When a fast neutron strikes a silicon detector, the harm begins with one silicon atom knocked loose at high speed. That atom shares its energy between electrons and other atoms, and in the usual counting rule only the atoms' share, the damage energy $T_{dam}$, displaces anything. Anyone comparing neutron, proton or ion damage therefore needs to know how the energy is divided. The division depends on the strength of electronic stopping, written here as $s\,k$: $k=0.1465$ is the standard value for silicon, and $s$ is an unknown correction. The black curves in panels (a) and (c) share one hidden value of $s$. They are calculated from Robinson's fit to Lindhard's energy partition for amorphous silicon.

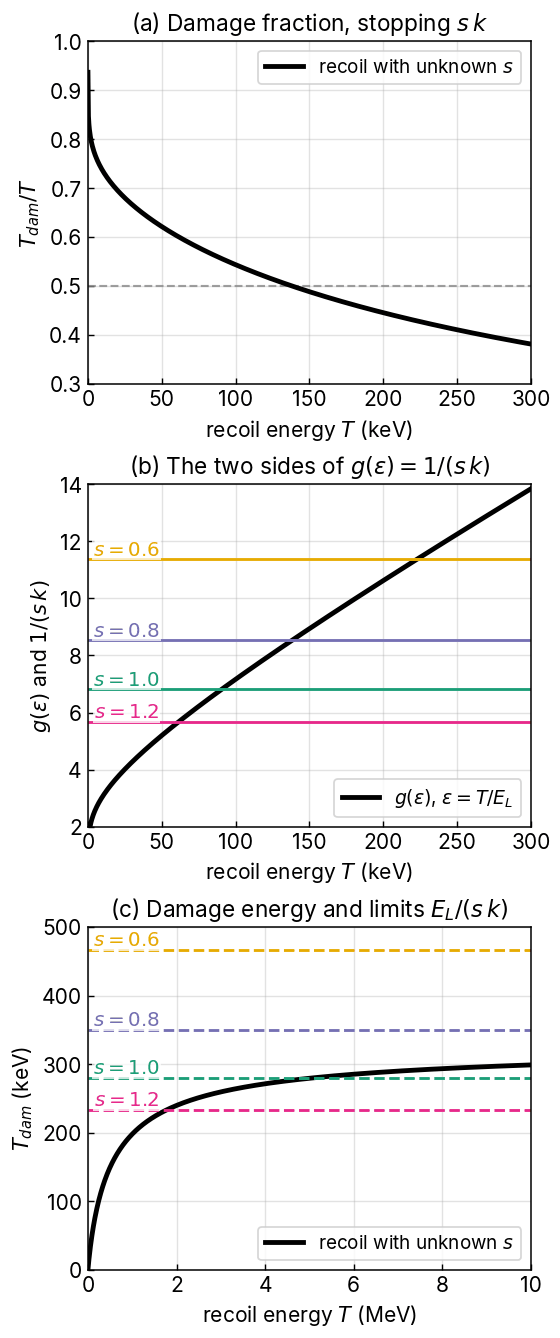

The fit has the form

$$\frac{T_{dam}}{T}=\frac{1}{1+s\,k\,g(\varepsilon)},\qquad \varepsilon=\frac{T}{E_L},$$

where $T$ is the recoil energy, $E_L\approx 41$ keV is silicon's natural energy unit, and $g$ is a known function without adjustable parameters. When the damage fraction is one half, $s\,k\,g$ must equal 1. A single point on the curve is then enough to find $s$.

Find where the black curve in (a) meets the grey dashed line, and carry that energy straight down to (b). The coloured line that crosses $g$ there carries the value of $s$.

This energy matters in practice. A 1 MeV neutron, the customary reference for damage in silicon detectors, can pass at most about 133 keV to a silicon nucleus in an elastic collision. Compare that with the crossing you found: the hardest such recoils divide their energy almost equally between electrons and atoms.

The reading is also forgiving. In (b), $g$ climbs from about 7.2 at 100 keV to 10.6 at 200 keV, or 0.034 per keV. Misplacing the crossing by 5 keV shifts $g$ by 0.17, which changes $s$ by only about 2 %. The coloured lines are much farther apart than that.

Panel (c) offers a second route. At very high energy $g$ approaches $\varepsilon$, and the damage energy levels off at $E_L/(s\,k)$, drawn as a dashed line for each candidate. Within the fit, a recoil always stays below its own limit, so every dashed line that the black curve crosses belongs to an excluded $s$. The curve's height at the right-hand edge, about 300 keV, sharpens this to $s<280/300\approx0.93$.

That is only a bound, because even at 10 MeV the curve is well short of its limit: the slower-growing terms of $g$ have not yet become negligible. Put the full $g$ into the fit instead, and the height at 10 MeV gives the same $s$ as panel (b). It even pins $s$ down more tightly: a 1 % error in $T_{dam}$ shifts $s$ by about 1 % there, but by 2 % at the half-way point. The case for the half-way point is physical. The fit assumes electronic stopping proportional to velocity, which fails for sufficiently fast recoils, so with measured data the high-energy stretch could give a precise but wrong $s$.

What would it cost to ignore the correction and use $s=1$? At the half-way energy $k\,g=1/s$, so the standard stopping would give a damage fraction of

$$\frac{1}{1+1/s}=\frac{s}{1+s}.$$

With the $s$ found in (b), this is 0.44 instead of 0.50. The predicted number of displaced atoms, proportional to $T_{dam}$ in the usual rule, would come out 11 % too low. That number is an index of initial damage; it does not count the defects that survive recombination.

One caution applies when the method is carried over to another material or model. In Lindhard's energy balance, making nuclear scattering stronger by a constant factor has exactly the same effect on the damage energy as making electronic stopping weaker by that factor. The curve's shape therefore fixes the ratio of the two. To read $s$ as a property of the electrons alone, one has to know the nuclear scattering from elsewhere.